## A single spin between two biased leads: decoherence and non-thermal magnetisation

A quantum dot in the Kondo regime holds one unpaired electron, and its charge is fixed. The smallest model of its magnetisation has two levels, the two orientations of a spin $\tfrac12$. Two leads at different chemical potentials supply the bias. A third, weakly coupled terminal reads out the result. The model is solved first for equal couplings and then compared with the statement for arbitrary couplings.

### Hamiltonian and conventions

The spin $\mathbf S$ is dimensionless, and $B>0$ denotes the Zeeman splitting as an energy, with second-order level shifts included. The leads are $\alpha=L,R$, with $\mu_L-\mu_R=eV>0$. The Hamiltonian is

$$H=B S_z+\sum_{\alpha k\sigma}\varepsilon_{\alpha k\sigma}c^\dagger_{\alpha k\sigma}c_{\alpha k\sigma}+\sum_{\alpha\alpha'}J_{\alpha\alpha'}\,\mathbf S\cdot\mathbf s_{\alpha\alpha'},$$

$$\mathbf s_{\alpha\alpha'}=\sum_{kk'\sigma\sigma'}c^\dagger_{\alpha k\sigma}\frac{\boldsymbol\sigma_{\sigma\sigma'}}{2}c_{\alpha'k'\sigma'}.$$

Here $J_{\alpha\alpha'}=J_{\alpha'\alpha}$ is real. Each lead has a constant density of states $\rho_\alpha$ per spin, is unpolarised, and is kept at temperature $T$. Potential scattering is left out. The dimensionless couplings are $g_{\alpha\alpha'}=\sqrt{\rho_\alpha\rho_{\alpha'}}\,J_{\alpha\alpha'}$.

The lower level is $|\!\downarrow\rangle$. The polarisation is $P=p_\downarrow-p_\uparrow=-2\langle S_z\rangle$, which equals the magnetisation divided by its saturation value.

The rates below are of second order in $g$. They apply in the weak-coupling limit $g\to0$ at fixed $T$, $B$ and $V$, with times measured in units proportional to $1/g^2$.

### Golden-rule rates

The flip part of the exchange is $\tfrac12J_{\alpha\alpha'}(S^+s^-_{\alpha\alpha'}+S^-s^+_{\alpha\alpha'})$, so each flip has matrix element $J_{\alpha\alpha'}/2$. Suppose an electron moves from $\alpha'$ to $\alpha$ while the dot spin releases the energy $B$. Measured from the chemical potential of its own lead, the electron then gains $x=B+\mu_{\alpha'}-\mu_\alpha$. The phase-space integral is

$$\Phi(x)=\int d\varepsilon\,f(\varepsilon)\,[1-f(\varepsilon+x)]=\frac{x}{1-e^{-x/k_BT}},\qquad f(\varepsilon)=\frac1{e^{\varepsilon/k_BT}+1}.$$

Two identities follow directly:

$$\Phi(x)-\Phi(-x)=x,\qquad \Phi(x)+\Phi(-x)=x\coth\frac{x}{2k_BT}\equiv Q(x).$$

The golden rule contributes $2\pi/\hbar$ times $g^2_{\alpha\alpha'}/4$. The rates for releasing ($W_-$) and absorbing ($W_+$) the Zeeman energy are therefore

$$W_\mp=\frac{\pi}{2\hbar}\sum_{\alpha\alpha'}g_{\alpha\alpha'}^2\,\Phi(\pm B+\mu_{\alpha'}-\mu_\alpha).$$

The part $S_zs_z$ leaves the dot level unchanged but disturbs its phase. Since $\mathrm{Tr}\,(\sigma_z/2)^2=\tfrac12$, its noise strength is

$$\gamma_0=\frac{\pi}{\hbar}\sum_{\alpha\alpha'}g_{\alpha\alpha'}^2\,\Phi(\mu_{\alpha'}-\mu_\alpha).$$

### Closed solution of the two-level problem

Let $\mathcal D[A]\varrho=A\varrho A^\dagger-\tfrac12(A^\dagger A\varrho+\varrho A^\dagger A)$. In the frame rotating with the Zeeman precession, the density matrix of the dot obeys

$$\dot\varrho=W_-\mathcal D[S^-]\varrho+W_+\mathcal D[S^+]\varrho+\gamma_0\mathcal D[S_z]\varrho .$$

Rotation symmetry about $z$ separates the populations from the coherence $\varrho_{\uparrow\downarrow}$. For the populations,

$$\dot P=(W_--W_+)-(W_-+W_+)P,$$

$$P(t)=P_\infty+[P(0)-P_\infty]e^{-t/T_1},\qquad P_\infty=\frac{W_--W_+}{W_-+W_+}.$$

The coherence decays as $e^{-t/T_2}$. The two rates are

$$\frac1{T_1}=W_-+W_+,\qquad \frac1{T_2}=\frac1{2T_1}+\frac{\gamma_0}{2}.$$

Now take the symmetric model $g_{LL}=g_{RR}=g_{LR}=g$. The two intralead channels have energy argument $B$, and the two interlead channels have $B\pm eV$. Hence

$$\frac1{T_1}=\frac{\pi g^2}{2\hbar}\left[2Q(B)+Q(B+eV)+Q(B-eV)\right],$$

$$P_\infty=\frac{4B}{2Q(B)+Q(B+eV)+Q(B-eV)}.$$

The coupling cancels from the polarisation. For $T\to0$, $Q(x)\to|x|$, and the result becomes

$$P_\infty=\min\left[1,\frac{2B}{B+eV}\right].$$

The threshold has a direct origin. At zero temperature an electron crossing from $L$ to $R$ can supply at most $eV$. Below $eV=B$ it cannot excite the spin, and above this value it can.

### The spin decoherence rate

At $B=0$ the rates satisfy $W_-=W_+=\gamma_0/2$. It follows that $1/T_1=1/T_2=\gamma_0$, so every component of the spin decays at one rate, called $\Gamma_s$. In the symmetric model,

$$\Gamma_s=\frac{\pi g^2}{\hbar}\left[2k_BT+eV\coth\frac{eV}{2k_BT}\right].$$

At zero bias this is $4\pi g^2k_BT/\hbar$, which vanishes with temperature. At finite bias the limit $T\to0$ is $\pi g^2eV/\hbar$, so the current sustains decoherence in cold leads.

This limit can be counted electron by electron. At $T=0$ and $B=0$, flips transfer electrons from $L$ to $R$ at the rate $\pi g^2eV/(2\hbar)$, and processes without a flip add half as much. Two of three transferred electrons therefore flip the spin. A flip reverses $P$, which changes it by $-2P$. The decay rate is thus $2\times\tfrac23=\tfrac43$ of the transfer rate $3\pi g^2eV/(4\hbar)$, which reproduces $\pi g^2eV/\hbar$.

### Comparison with the general statement

For arbitrary couplings, write $a=g_{LL}^2+g_{RR}^2$ and $c=g_{LR}^2$. The sum over channels gives

$$\Gamma_s=\frac{\pi}{\hbar}\left[a\,k_BT+c\,eV\coth\frac{eV}{2k_BT}\right],$$

$$P_\infty=\frac{B\,(a+2c)}{a\,B\coth\dfrac{B}{2k_BT}+c\sum_{\pm}(B\pm eV)\coth\dfrac{B\pm eV}{2k_BT}}.$$

The numerator contains no temperature because $\Phi(x)-\Phi(-x)=x$, and the two interlead contributions add to $(B+eV)+(B-eV)=2B$. Setting $a=2g^2$ and $c=g^2$ returns both results of the symmetric model.

Three consequences hold for general $a$ and $c$.

**Equilibrium.** At $V=0$ the denominator is $(a+2c)B\coth(B/2k_BT)$. The polarisation is then $\tanh(B/2k_BT)$ for every choice of couplings.

**Reduction by bias.** With $u=x/2k_BT$, the curvature of $Q$ is fixed by

$$\frac{d^2}{du^2}(u\coth u)=\frac{2(u\coth u-1)}{\sinh^2u}\ge0 .$$

Thus $Q$ is convex, and $Q(B+eV)+Q(B-eV)$ does not decrease as $V$ grows from zero. The polarisation therefore stays at or below its equilibrium value.

**Non-thermal form.** At one value of $B$, an effective temperature can be defined by $P_\infty=\tanh(B/2k_BT_{\rm eff})$. Its limit for $B\to0$ is

$$k_BT_{\rm eff}(0)=\frac{a\,k_BT+c\,eV\coth(eV/2k_BT)}{a+2c}=\frac{\hbar\Gamma_s}{\pi(a+2c)} .$$

If the curve $P_\infty(B)$ were thermal, this one temperature would describe it at all $B$. For $T\to0$ and $c>0$ the limit is $c\,eV/(a+2c)>0$, and a thermal curve would stay below 1 at every finite $B$. The actual polarisation equals 1 for $B\ge eV$. No single temperature describes the curve.

### The coupling at finite bias

The exchange coupling depends on the bandwidth $D$ that is kept. Remove a shell of width $\delta D$ at each band edge, with $D$ much larger than $eV$, $B$ and $k_BT$. The virtual particle and hole processes enter with opposite order of the electron spin operators and opposite sign. Their sum is

$$-\frac{\delta D}{D}\sum_{ij}S_iS_j\,[s_i,s_j]=+\frac{\delta D}{D}\,\mathbf S\cdot\mathbf s,$$

multiplied by the two exchange constants and the density of states of the intermediate lead. This gives the leading-order scaling equation

$$\frac{dg_{\alpha\alpha'}}{d\ln D}=-\sum_\beta g_{\alpha\beta}g_{\beta\alpha'} .$$

For equal couplings it reads $dg/d\ln D=-2g^2$, with solution $g=1/[2\ln(D/k_BT_K)]$. The integration constant defines the Kondo temperature $T_K$. The flow is stopped at $D=eV$, the largest of the low energies. For $eV\gg k_BT$ and $eV\gg k_BT_K$ the decoherence rate becomes

$$\Gamma_s\simeq\frac{\pi}{4\hbar}\,\frac{eV}{\ln^2(eV/k_BT_K)} .$$

Stopping at $\lambda eV$ instead, with $\lambda$ a fixed number, adds $\ln\lambda$ to the logarithm. The ratio of the two rates tends to 1 as $eV/k_BT_K\to\infty$, so the leading logarithmic form does not depend on $\lambda$.

### Numbers for a model dot

Consider a model semiconductor dot with symmetric leads at $T=$ 0.2 K and a bias of 0.3 mV. The Zeeman splitting is assumed to be 0.1 meV, and the Kondo temperature is assumed to be 0.001 K. All results below belong to this model.

With the flow stopped at $eV$, the coupling is $g=$ 0.0613. The full second-order expression at $B=0$ gives

$$\Gamma_s=6.00 × 10⁹\ \mathrm{s^{-1}},\qquad \hbar\Gamma_s=0.00395\ \mathrm{meV}.$$

The logarithmic form, which omits the intralead thermal term, gives 5.38 × 10⁹ s$^{-1}$. The ratio of the full to the logarithmic value is 1.11.

At the assumed splitting, $T_1=$ 139 ps and $T_2=$ 152 ps. The coherence decay gives the spin-flip line a half-width $\hbar/T_2=$ 0.00434 meV. This is smaller than $B$, so decoherence leaves the two spin-flip energies $\pm B$ distinct.

The polarisation follows from the closed formula. The last column is the temperature that would give the same polarisation at this one value of $B$.

| Bias (mV) | $P_\infty$ at 0.2 K | $P_\infty$ for $T\to0$ | $T_{\rm eff}$ (K) |
|---|---|---|---|
| 0 | 0.994 | 1 | 0.200 |
| 0.05 | 0.983 | 1 | 0.245 |
| 0.15 | 0.789 | 0.800 | 0.543 |
| 0.3 | 0.499 | 0.500 | 1.06 |
| 0.6 | 0.285 | 0.286 | 1.98 |

At 0.3 mV the zero-field limit is $T_{\rm eff}(0)=$ 0.970 K, whereas the splitting of 0.1 meV gives 1.06 K. The two values differ although the leads and the bias are the same. This is the non-thermal form of $P_\infty(B)$ at finite temperature.

The effective temperature first rises slightly with the splitting and then falls towards the lead temperature, whereas a thermal polarisation would give a horizontal line. The curves show $T_{\rm eff}$ against $B$ for biases of 0.15 mV and 0.3 mV, with the leads held at 0.2 K.

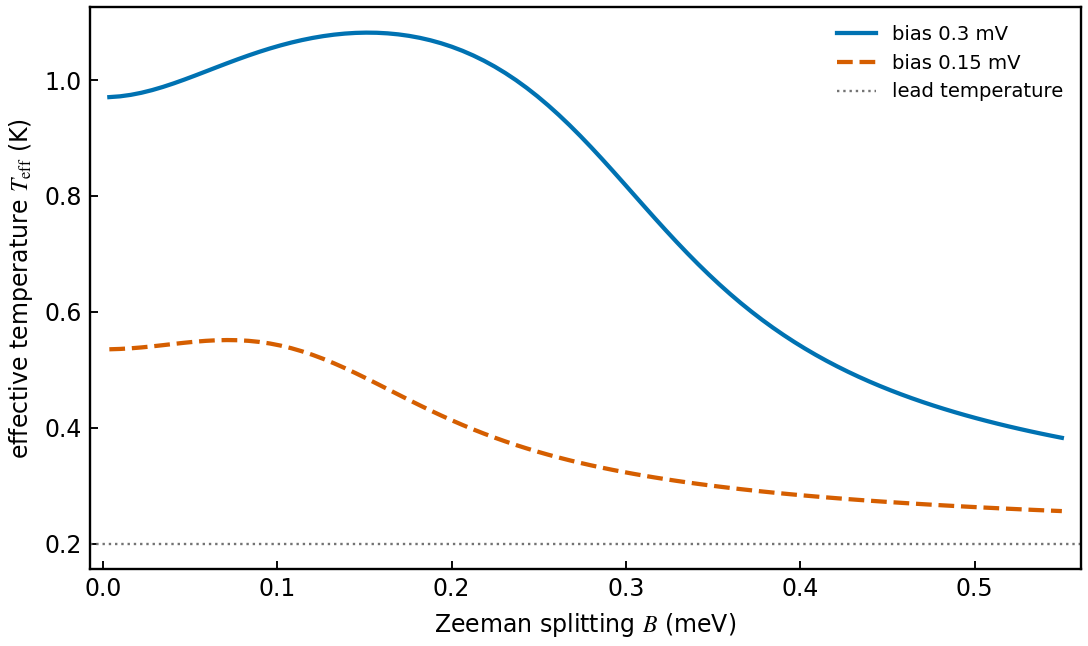

### Reading the polarisation with a third terminal

Let a probe at chemical potential $\mu_p$ couple to both leads through the same small exchange coupling $g_p$. The current is calculated to order $g_p^2$, so $P_\infty$ takes its value without the probe. Define $U_\alpha=\mu_p-\mu_\alpha$.

An electron passing from the probe to lead $\alpha$ can leave the spin unchanged, lower it, or raise it. In units of $\pi g_p^2/2\hbar$ the forward rate is

$$\tfrac12\Phi(U_\alpha)+p_\uparrow\Phi(U_\alpha+B)+p_\downarrow\Phi(U_\alpha-B).$$

The backward rate follows by $U_\alpha\to-U_\alpha$. With $p_{\downarrow,\uparrow}=(1\pm P_\infty)/2$, the difference gives the net particle current, which is multiplied by $e$:

$$I_p=\frac{\pi e g_p^2}{2\hbar}\sum_\alpha\left\{\frac32U_\alpha-\frac{P_\infty}{2}\left[Q(U_\alpha+B)-Q(U_\alpha-B)\right]\right\}.$$

The differential conductance $G_p=e\,dI_p/d\mu_p$ is

$$G_p=\frac{\pi e^2g_p^2}{2\hbar}\sum_\alpha\left\{\frac32-\frac{P_\infty}{2}\left[Q'(U_\alpha+B)-Q'(U_\alpha-B)\right]\right\}.$$

For $T\to0$, $Q'(x)\to\mathrm{sign}(x)$. The bracket equals 2 for $|U_\alpha|<B$ and vanishes for $|U_\alpha|>B$. The conductance therefore has steps at $\mu_p=\mu_\alpha\pm B$. At these energies a probe electron that exchanges $B$ with the spin arrives at the Fermi edge of lead $\alpha$, which is the condition that places the split Kondo resonance. The second-order current contains the steps and leaves out the higher-order logarithms at the same energies.

Away from both windows the sum over leads is 3. For $eV>2B$ the windows around $\mu_L$ and $\mu_R$ are separate, and inside one of them the sum is $3-P_\infty$. The relative depth of each conductance dip is then

$$\delta=\frac{P_\infty}{3}\qquad(T\to0,\ eV>2B).$$

At zero bias the two windows coincide and the depth is $2P_\infty/3$, which equals $2/3$ at zero temperature.

In the model dot the bias of 0.3 mV satisfies $eV>2B$. At $\mu_p=\mu_L$ and 0.2 K, the full formula gives a depth of 0.162, measured from the value far outside both windows. At zero bias and the same temperature the depth is 0.643. The probe thus registers two effects of the bias: the windows separate, and the polarisation that sets their depth falls from 0.994 to 0.499.